\section*{An energy equation that contains its own answer}

Perturbation theory splits a Hamiltonian into a part that is already solved and a remainder. In the Brillouin--Wigner form, the unknown energy $E$ appears in the denominators, so the result is an equation for $E$ rather than a formula for it. This text derives that equation, shows that it stops at second order for two states coupled off the diagonal, and solves it for a hydrogen molecule with one basis function per atom.

\subsection*{Premises and notation}

Let $H=H_0+V$ act on a finite-dimensional space, with $H_0$ and $V$ Hermitian. The reference state $\Phi$ is normalised and satisfies $H_0\Phi=E_0\Phi$. Define the projectors
\begin{equation}
P=|\Phi\rangle\langle\Phi|,\qquad Q=1-P .
\end{equation}
Here $P$ keeps the reference component of a vector and $Q$ keeps the rest. Since $\Phi$ is an eigenvector of the Hermitian operator $H_0$, both projectors commute with $H_0$.

Let $H\Psi=E\Psi$. Two conditions are imposed:
\begin{enumerate}
\item $\langle\Phi|\Psi\rangle\neq0$, so that $\Psi$ can be scaled to $\langle\Phi|\Psi\rangle=1$. This scaling is called intermediate normalisation.
\item $E$ is not an eigenvalue of $H_0$ within the $Q$ space, so that $E-H_0$ can be inverted there.
\end{enumerate}
The second condition permits the definition of the resolvent
\begin{equation}
R(E)=Q\,(E-H_0)^{-1}Q ,
\label{eq:resolvent}
\end{equation}
where the inverse is taken within the $Q$ space and $R(E)\Phi=0$.

\subsection*{Derivation of the series}

Write the eigenvalue equation as
\begin{equation}
(E-H_0)\Psi=V\Psi .
\label{eq:split}
\end{equation}
Take the inner product with $\Phi$. On the left, $H_0$ acts on $\Phi$ and gives $E_0$, and the normalisation gives $\langle\Phi|\Psi\rangle=1$. Hence
\begin{equation}
E=E_0+\langle\Phi|V|\Psi\rangle .
\label{eq:energy}
\end{equation}

Next apply $Q$ to \eqref{eq:split}. Because $Q$ commutes with $H_0$,
\begin{equation}
(E-H_0)\,Q\Psi=QV\Psi
\quad\Longrightarrow\quad
Q\Psi=R(E)V\Psi .
\end{equation}
The other component is $P\Psi=\Phi$, again by the normalisation. Adding the two components gives
\begin{equation}
\Psi=\Phi+R(E)V\Psi .
\label{eq:recursion}
\end{equation}
The unknown $\Psi$ stands on both sides. Inserting the right-hand side into itself $N$ times yields
\begin{equation}
\Psi=\sum_{n=0}^{N}[R(E)V]^n\Phi+[R(E)V]^{N+1}\Psi .
\end{equation}
Substitution into \eqref{eq:energy} gives the energy with its remainder:
\begin{equation}
E=E_0+\sum_{n=0}^{N}\langle\Phi|V[R(E)V]^n|\Phi\rangle
+\langle\Phi|V[R(E)V]^{N+1}|\Psi\rangle .
\label{eq:finite}
\end{equation}
No approximation has been made up to this point. If every eigenvalue of $R(E)V$ has modulus below one, then $[R(E)V]^{N+1}$ tends to zero as $N$ grows, and
\begin{equation}
E=E_0+\sum_{n=0}^{\infty}\langle\Phi|V[R(E)V]^n|\Phi\rangle .
\label{eq:bw}
\end{equation}
This is the Brillouin--Wigner series. Term $n$ contains $V$ a total of $n+1$ times, so it is called the term of order $n+1$. This count treats the $E$ in the denominators as fixed.

Each term in \eqref{eq:bw} is a single chain of the form $VRVR\cdots V$. There are no separate products of lower-order energies with other matrix elements. Such products are the renormalisation terms of the Rayleigh--Schr\"odinger series, and one of them is worked out below.

\subsection*{Two states: the series stops}

Take two orthonormal states $\Phi_1$ and $\Phi_2$ with real matrix elements and a coupling $K=H_{12}\neq0$. Choose the diagonal of $H$ as $H_0$:
\begin{equation}
H_0=\begin{pmatrix}H_{11}&0\\0&H_{22}\end{pmatrix},\qquad
V=\begin{pmatrix}0&K\\K&0\end{pmatrix},\qquad
\Phi=\Phi_1 .
\label{eq:partition}
\end{equation}

Both conditions from the premises now follow from $K\neq0$. If $\Psi$ had no $\Phi_1$ component, it would be proportional to $\Phi_2$; but $H\Phi_2$ has the $\Phi_1$ component $K$, so $\Phi_2$ is not an eigenvector. If $E$ were equal to $H_{22}$, the determinant of $H-E$ would be $-K^2$, which is not zero, so $H_{22}$ is not an eigenvalue of $H$.

The $Q$ space contains the single state $\Phi_2$. The action of $R(E)V$ on the two basis states is therefore
\begin{equation}
R(E)V\Phi_1=\frac{K}{E-H_{22}}\,\Phi_2,\qquad
R(E)V\Phi_2=K\,R(E)\Phi_1=0 .
\label{eq:action}
\end{equation}
Applying $R(E)V$ twice gives zero on either state, so
\begin{equation}
[R(E)V]^2=0 .
\label{eq:nilpotent}
\end{equation}
Now set $N=1$ in \eqref{eq:finite}. The remainder contains $[R(E)V]^2$ and vanishes. The first-order term is $\langle\Phi_1|V|\Phi_1\rangle=0$. The second-order term follows from \eqref{eq:action}, and the result is
\begin{equation}
\boxed{E=H_{11}+\frac{K^2}{E-H_{22}}}
\label{eq:two}
\end{equation}
The series has ended, so its convergence needs no further condition.

Multiplication by $E-H_{22}$ turns \eqref{eq:two} into
\begin{equation}
(E-H_{11})(E-H_{22})-K^2=0 ,
\label{eq:secular}
\end{equation}
which is $\det(H-E)=0$, the secular equation. The step can be reversed because no root equals $H_{22}$. With $\Delta=H_{22}-H_{11}$, the roots are
\begin{equation}
E_\pm=\frac{H_{11}+H_{22}}{2}\pm\sqrt{\frac{\Delta^2}{4}+K^2} .
\label{eq:roots}
\end{equation}
Equation \eqref{eq:two} thus holds for both eigenvalues, although it was built on the single reference $\Phi_1$.

\subsection*{Why the choice of $H_0$ matters}

Suppose instead that part of $H_{22}$ is left in the perturbation: $H_{22}=h_2+v_2$, with $h_2$ in $H_0$ and $v_2$ in $V$. Assume $E\neq h_2$. After the first step to $\Phi_2$, the chain can remain there, collecting one factor $v_2/(E-h_2)$ each time. For $n\geq1$ the terms are
\begin{equation}
\langle\Phi_1|V[R(E)V]^n|\Phi_1\rangle
=\frac{K^2v_2^{\,n-1}}{(E-h_2)^n} .
\end{equation}
For $v_2\neq0$ none of them vanishes. If $|v_2|<|E-h_2|$, they form a convergent geometric series:
\begin{equation}
\sum_{n=1}^{\infty}\frac{K^2v_2^{\,n-1}}{(E-h_2)^n}
=\frac{K^2}{E-h_2-v_2}=\frac{K^2}{E-H_{22}} .
\end{equation}
The sum is the same second-order term as before. Placing the full diagonal in $H_0$ performs this summation in advance.

\subsection*{Where renormalisation terms come from}

Let $\Delta>0$ and replace $V$ by $\lambda V$. The Rayleigh--Schr\"odinger series expands the lower energy in powers of $\lambda$. By \eqref{eq:roots}, with $K$ replaced by $\lambda K$, this energy contains even powers alone:
\begin{equation}
E=H_{11}+\lambda^2E_2+\lambda^4E_4+\cdots .
\end{equation}
Insert this into the right-hand side of \eqref{eq:two}, with $K^2$ replaced by $\lambda^2K^2$:
\begin{equation}
\frac{\lambda^2K^2}{-\Delta+\lambda^2E_2+\cdots}
=-\lambda^2\frac{K^2}{\Delta}
-\lambda^4\frac{K^2}{\Delta^2}E_2+\cdots .
\end{equation}
Comparing powers gives
\begin{equation}
E_2=-\frac{K^2}{\Delta},\qquad
E_4=-E_2\,\frac{K^2}{\Delta^2}=\frac{K^4}{\Delta^3} .
\label{eq:rs}
\end{equation}
The factor $K^2/\Delta^2$ is the squared norm of the first-order wavefunction $-(K/\Delta)\Phi_2$. Thus $E_4$ is a lower-order energy times a norm, which is a renormalisation term. It arises from expanding the $E$ in the denominator.

The square root in \eqref{eq:roots} also fixes the convergence of this expansion. Its binomial series in $4\lambda^2K^2/\Delta^2$ has radius of convergence one. At the physical value $\lambda=1$, it therefore diverges if $2|K|>\Delta$. Equation \eqref{eq:two} carries no such restriction.

The binomial expansion of the square root is plotted here at $\lambda=1$, cut off after the second, fourth and tenth order, together with the full lower root, which solves \eqref{eq:two}. Energies are measured from $H_{11}$ in units of $\Delta$. Up to $2|K|/\Delta=1$ the tenth-order curve stays close to the root, but beyond that it bends away and at the right edge is farther off than the second-order curve.

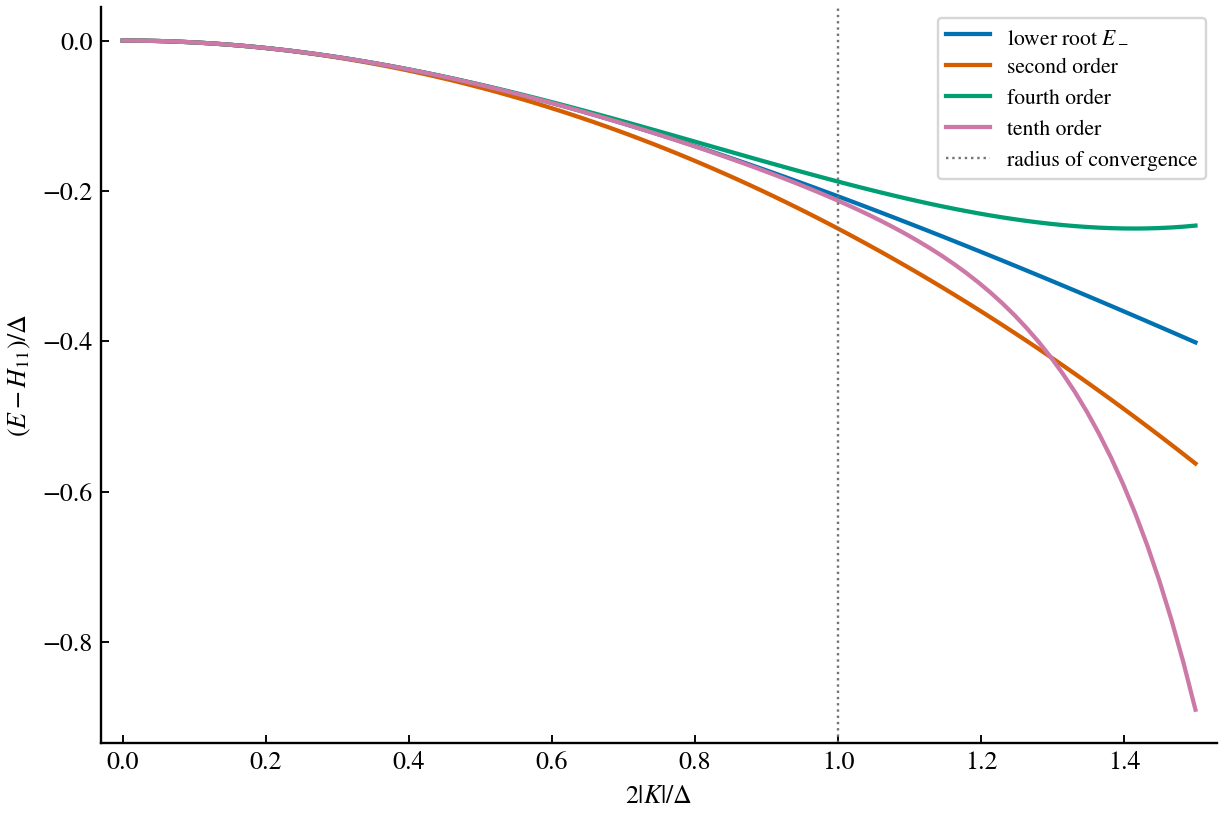

\subsection*{Solving the implicit equation by iteration}

Start from $E^{(0)}=H_{11}$ and repeatedly insert the latest energy into the right-hand side of \eqref{eq:two}. With $x_k=H_{22}-E^{(k)}$, this procedure reads
\begin{equation}
x_{k+1}=\Delta+\frac{K^2}{x_k},\qquad x_0=\Delta>0 .
\label{eq:iteration}
\end{equation}
All $x_k$ are positive. The positive fixed point is $x_*=H_{22}-E_-$, which obeys $x_*^2=\Delta x_*+K^2$. Subtracting the fixed-point equation from \eqref{eq:iteration} gives
\begin{equation}
x_{k+1}-x_*=-\frac{K^2}{x_kx_*}\,(x_k-x_*) .
\end{equation}
The error changes sign at each step. Over two steps,
\begin{equation}
x_{k+2}-x_*=\frac{K^4}{x_kx_{k+1}x_*^2}\,(x_k-x_*) .
\label{eq:twostep}
\end{equation}
From \eqref{eq:iteration}, $x_kx_{k+1}=\Delta x_k+K^2>K^2$. The factor in \eqref{eq:twostep} is therefore smaller than $K^2/x_*^2=1-\Delta/x_*<1$, and the iteration converges to the lower root. Its first step, $E^{(1)}=H_{11}-K^2/\Delta$, equals the Rayleigh--Schr\"odinger energy through second order.

\subsection*{Numerical illustration: H$_2$ at $4$ bohr}

Use Hartree atomic units, with fixed nuclei $A$ and $B$ at distance $d=4$ bohr. The Hamiltonian is nonrelativistic and includes the nuclear repulsion $1/d$. The minimal basis has one normalised Gaussian per atom,
\begin{equation}
\chi_A=(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-\mathbf A|^2},
\end{equation}
and likewise $\chi_B$. The exponent minimises the energy of one isolated atom in this basis, $3\zeta/2-2\sqrt{2\zeta/\pi}$. Setting the derivative to zero gives $\zeta=8/(9\pi)=0.2829$ bohr$^{-2}$.

\paragraph{Atomic integrals.} The overlap is $S=e^{-\zeta d^2/2}$. The product $\chi_A\chi_B$ is $S$ times a normalised Gaussian density of exponent $2\zeta$ at the midpoint, while $\chi_A^2$ is such a density at $A$. Two unit charges with Gaussian densities of exponents $p$ and $q$ have a relative coordinate with a Gaussian distribution of exponent $\rho=pq/(p+q)$. Averaging the inverse distance over directions by the shell theorem, and then over radii, gives for centres a distance $s$ apart
\begin{equation}
C(\rho,s)=\frac{\operatorname{erf}(\sqrt\rho\,s)}{s},\qquad
C(\rho,0)=2\sqrt{\rho/\pi} .
\end{equation}
Two electron densities have $\rho=\zeta$; an electron density and a point nucleus have $\rho=2\zeta$. Writing $(ij|kl)$ for the repulsion between the densities $\chi_i\chi_j$ and $\chi_k\chi_l$,
\begin{align}
a&=(AA|AA)=C(\zeta,0), & b&=(AA|BB)=C(\zeta,d),\nonumber\\
\gamma&=(AA|AB)=S\,C(\zeta,d/2), & \eta&=(AB|AB)=S^2C(\zeta,0).
\end{align}
The kinetic integral $\tfrac12\int\nabla\chi_A\cdot\nabla\chi_B\,d^3r$ equals $\tfrac12\zeta(3-\zeta d^2)S$. With the attraction to both nuclei, the one-electron elements are
\begin{align}
h_{AA}&=\tfrac32\zeta-C(2\zeta,0)-C(2\zeta,d),\nonumber\\
h_{AB}&=S\left[\tfrac12\zeta(3-\zeta d^2)-\frac{4}{d}\operatorname{erf}\!\left(\sqrt{\zeta/2}\,d\right)\right].
\end{align}

\paragraph{Two configurations.} The symmetry orbitals are $g=(\chi_A+\chi_B)/\sqrt{2(1+S)}$ and $u=(\chi_A-\chi_B)/\sqrt{2(1-S)}$. Take $\Phi_1=g(1)g(2)$ and $\Phi_2=u(1)u(2)$, each multiplied by the singlet spin function. The remaining singlet, with one electron in each orbital, is odd under inversion and does not couple to them. Expanding the orbital products gives
\begin{align}
H_{11}&=\frac{2(h_{AA}+h_{AB})}{1+S}+\frac{a+b+4\gamma+2\eta}{2(1+S)^2}+\frac1d,\nonumber\\
H_{22}&=\frac{2(h_{AA}-h_{AB})}{1-S}+\frac{a+b-4\gamma+2\eta}{2(1-S)^2}+\frac1d,\nonumber\\
K&=\frac{a-b}{2(1-S^2)} .
\end{align}
One-electron operators do not contribute to $K$, because $g$ and $u$ are orthogonal. The values are $H_{11}=-0.7667$, $H_{22}=-0.5560$ and $K=0.1774$ hartree.

\paragraph{Result.} Iterating \eqref{eq:two} from $H_{11}$ gives, in hartree:
\begin{center}
\begin{tabular}{cc}
$k$ & $E^{(k)}$\\ \hline
0 & $-0.7667$\\
1 & $-0.9160$\\
2 & $-0.8541$\\
3 & $-0.8722$\\
4 & $-0.8662$\\
5 & $-0.8681$\\
6 & $-0.8675$
\end{tabular}
\end{center}
The lower root from \eqref{eq:roots} is $E_-=-0.8676$ hartree. Inserting it into the second-order term gives $K^2/(E_--H_{22})=-0.1009$ hartree, and adding $H_{11}$ returns $E_-$. The coupling lowers the energy of $\Phi_1$ by $2.75$ eV in this model. From \eqref{eq:action}, the normalised state has a weight of $24.5$ percent on $\Phi_2$.

Here $2|K|/\Delta=1.68$ exceeds one, so the Rayleigh--Schr\"odinger series for this partition diverges. The Brillouin--Wigner equation, complete at second order, gives the lowest energy of the two-electron problem in this basis.